\section*{Saturation length of a cathode void in a blocked line}

\textbf{Problem.} A metal line of length $L$ and uniform cross-section is blocked to atomic flow at its ends and walls. It starts under a uniform hydrostatic tension $\sigma_0$. A void spans the cathode end, and a conducting liner carries the current past it. Find the length $\ell$ at which the void stops growing under a constant current density of magnitude $j$. Evaluate it for a Cu line with large thermal tension and vanishing current.

\textbf{Premises.} Tension is positive. The coordinate $x$ runs from the void face towards the anode, along the electron flow and the wind force $|Z^*|e\rho j$ on an atom. Here $Z^*$ is the effective charge number, $e$ the elementary charge and $\rho$ the resistivity. The temperature $T$ and the material parameters are uniform. The void face is flat and free of stress, so $\sigma(0)=0$. With atomic volume $\Omega$, diffusivity $D$ and a stress term $-\Omega\sigma$ in the chemical potential, the atomic flux is
\begin{equation}
J=\frac{D}{k_BT}\left(G+\frac{\partial\sigma}{\partial x}\right),
\qquad G=\frac{|Z^*|e\rho j}{\Omega}. \tag{1}
\end{equation}
The effective confinement modulus $B$ is defined by writing the number of atoms per unit volume of line as $(1-\sigma/B)/\Omega$. We take $\sigma_0/B$ and $GL/B$ to be small and work to first order in them.

\subsection*{Wrong attempt}

\emph{This attempt contains one faulty line, and its answer is wrong.}

Growth stops when the flux vanishes along the whole line. Equation (1) and $\sigma(0)=0$ then give
\begin{equation}
\sigma(x)=-Gx. \tag{2}
\end{equation}
The atoms that filled the length $L$ now occupy $L-\ell$, so
\begin{equation}
L\left(1-\frac{\sigma_0}{B}\right)=\int_0^{L-\ell}\left(1-\frac{\sigma}{B}\right)dx. \tag{3}
\end{equation}
Replacing $L-\ell$ by $L$ in the integral of $\sigma/B$ changes a term of second order. To first order, therefore,
\begin{equation}
\ell=\frac{\sigma_0L}{B}-\frac{1}{B}\int_0^L\sigma\,dx. \tag{4}
\end{equation}
The current builds up a stress $-GL$, and the line has length $L$, so the attempt writes
\begin{equation}
\int_0^L\sigma\,dx=(-GL)\,L \qquad\text{(wrong)} \tag{5}
\end{equation}
and arrives at
\begin{equation}
\ell_{\mathrm w}=\frac{\sigma_0L}{B}+\frac{|Z^*|e\rho jL^2}{\Omega B} \qquad\text{(wrong)}. \tag{6}
\end{equation}

\subsection*{Symptom}

Equation (6) has the right dimensions and reduces to the purely thermal length $\sigma_0L/B$ at $j=0$, so it passes both of these checks. The mean stress exposes it. By (4), a void of length $\ell$ leaves the metal with the mean stress
\begin{equation}
\bar\sigma=\sigma_0-\frac{B\ell}{L}. \tag{7}
\end{equation}
Inserting $\ell_{\mathrm w}$ gives $\bar\sigma=-GL$. For $j>0$, however, the profile (2) falls from $0$ to $-GL$, and its mean must lie strictly between these values. The attempt has made the mean equal to the minimum.

The same contradiction appears at the void face. A zero-flux profile $\sigma(0)-Gx$ has the mean $\sigma(0)-GL/2$. To hold the atoms displaced from a void of length $\ell_{\mathrm w}$, it would need $\sigma(0)=-GL/2$, a compression on a face that is free of stress.

\subsection*{Faulty line}

The fault is in (5). It assigns the anode stress to the whole line, and so takes the area of a rectangle where the linear profile encloses a triangle. The factor $1/2$ is lost. Equations (1) to (4) stand.

\subsection*{Mended derivation}

Integrating (2) gives
\begin{equation}
\int_0^L\sigma\,dx=-G\int_0^Lx\,dx=-\frac{GL^2}{2}. \tag{8}
\end{equation}
Equation (4) then yields the saturation length
\begin{equation}
\boxed{\ell_{\mathrm s}=\frac{\sigma_0L}{B}+\frac{|Z^*|e\rho jL^2}{2\Omega B}}. \tag{9}
\end{equation}
The first term is the length opened by releasing the initial tension. The second is opened by packing atoms into the compressed metal. Equation (7) now gives $\bar\sigma=-GL/2$, which is the mean of (2), and the contradiction is gone.

\subsection*{Size of the error}

Subtracting (9) from (6) gives
\begin{equation}
\ell_{\mathrm w}-\ell_{\mathrm s}=\frac{GL^2}{2B},\qquad
\delta=\frac{\ell_{\mathrm w}-\ell_{\mathrm s}}{\ell_{\mathrm s}}=\frac{j}{j+j_*},\qquad
j_*=\frac{2\sigma_0\Omega}{|Z^*|e\rho L}, \tag{10}
\end{equation}
where $j_*$ is the current density at which the two terms of (9) are equal.

For the Cu line, assume a rigid enclosure and hydrostatic stress, so that $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa (Blaschke) give $B=137$~GPa. The compiled linear expansion coefficient is $\alpha=16.5$~ppm/K (Kaye and Laby, 293~K). For the enclosure assume $\alpha_{\mathrm e}=3$~ppm/K, and take both coefficients as constant. Cooling by $\Delta T=100$~K from a stress-free state to room temperature gives
\begin{equation}
\sigma_0=3B(\alpha-\alpha_{\mathrm e})\Delta T=554\ \text{MPa}. \tag{11}
\end{equation}
Take $L=50$~$\mu$m, with the assumed parameters $|Z^*|=5$, $\rho=20$~n$\Omega$\,m and $\Omega=0.012$~nm$^3$. This model line has $\sigma_0L/B=202.5$~nm and $j_*=1.66$~MA/cm$^2$, and gives the following lengths.

\begin{center}
\begin{tabular}{ccccc}
\hline
$j$ (kA/cm$^2$) & $\ell_{\mathrm s}$ (nm) & $\ell_{\mathrm w}$ (nm) & $\ell_{\mathrm w}-\ell_{\mathrm s}$ (nm) & $\delta$ (\%) \\
\hline
100 & 214.7 & 226.9 & 12.2 & 5.68 \\
10 & 203.7 & 204.9 & 1.22 & 0.598 \\
1 & 202.6 & 202.7 & 0.122 & 0.0602 \\
\hline
\end{tabular}
\end{center}

In each row $\sigma_0/B$ and $GL/B$ are below one per cent, in keeping with the small-strain premise.

As $j\to0$ at fixed $\sigma_0>0$, the relative error vanishes as $j/j_*$, and both formulas tend to 202.5~nm. The thermal tension thus hides the slip in the total length. The current-induced part $\ell-\sigma_0L/B$ is nevertheless too large by a factor of two at every $j>0$. A value of $|Z^*|$ extracted from the slope $d\ell/dj$ by means of (6) would be half the true one.

Replacing the rectangle of (5) by the triangle of (8) halves the slope $d\ell/dj$, as the plot of $\ell_{\mathrm w}$ and $\ell_{\mathrm s}$ against $j$ shows for the model Cu line with $L=50$~$\mu$m and $\sigma_0=554$~MPa. Both lines start from the thermal length $\sigma_0L/B=202.5$~nm, so their relative difference is small for $j\ll j_*$. At $j_*=1.66$~MA/cm$^2$ the saturation length is twice the thermal length, while the wrong attempt gives three times that length.

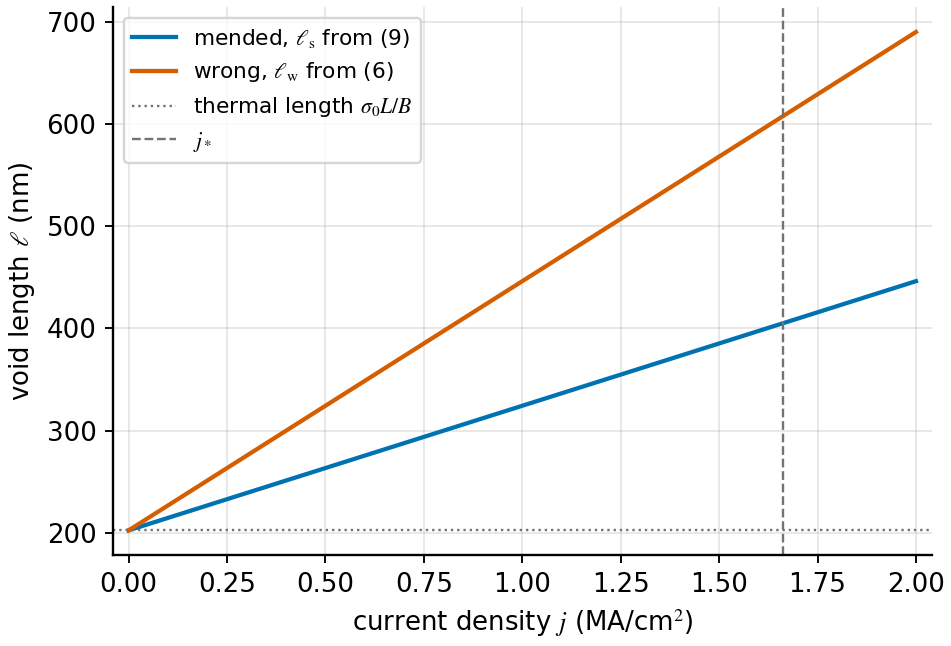

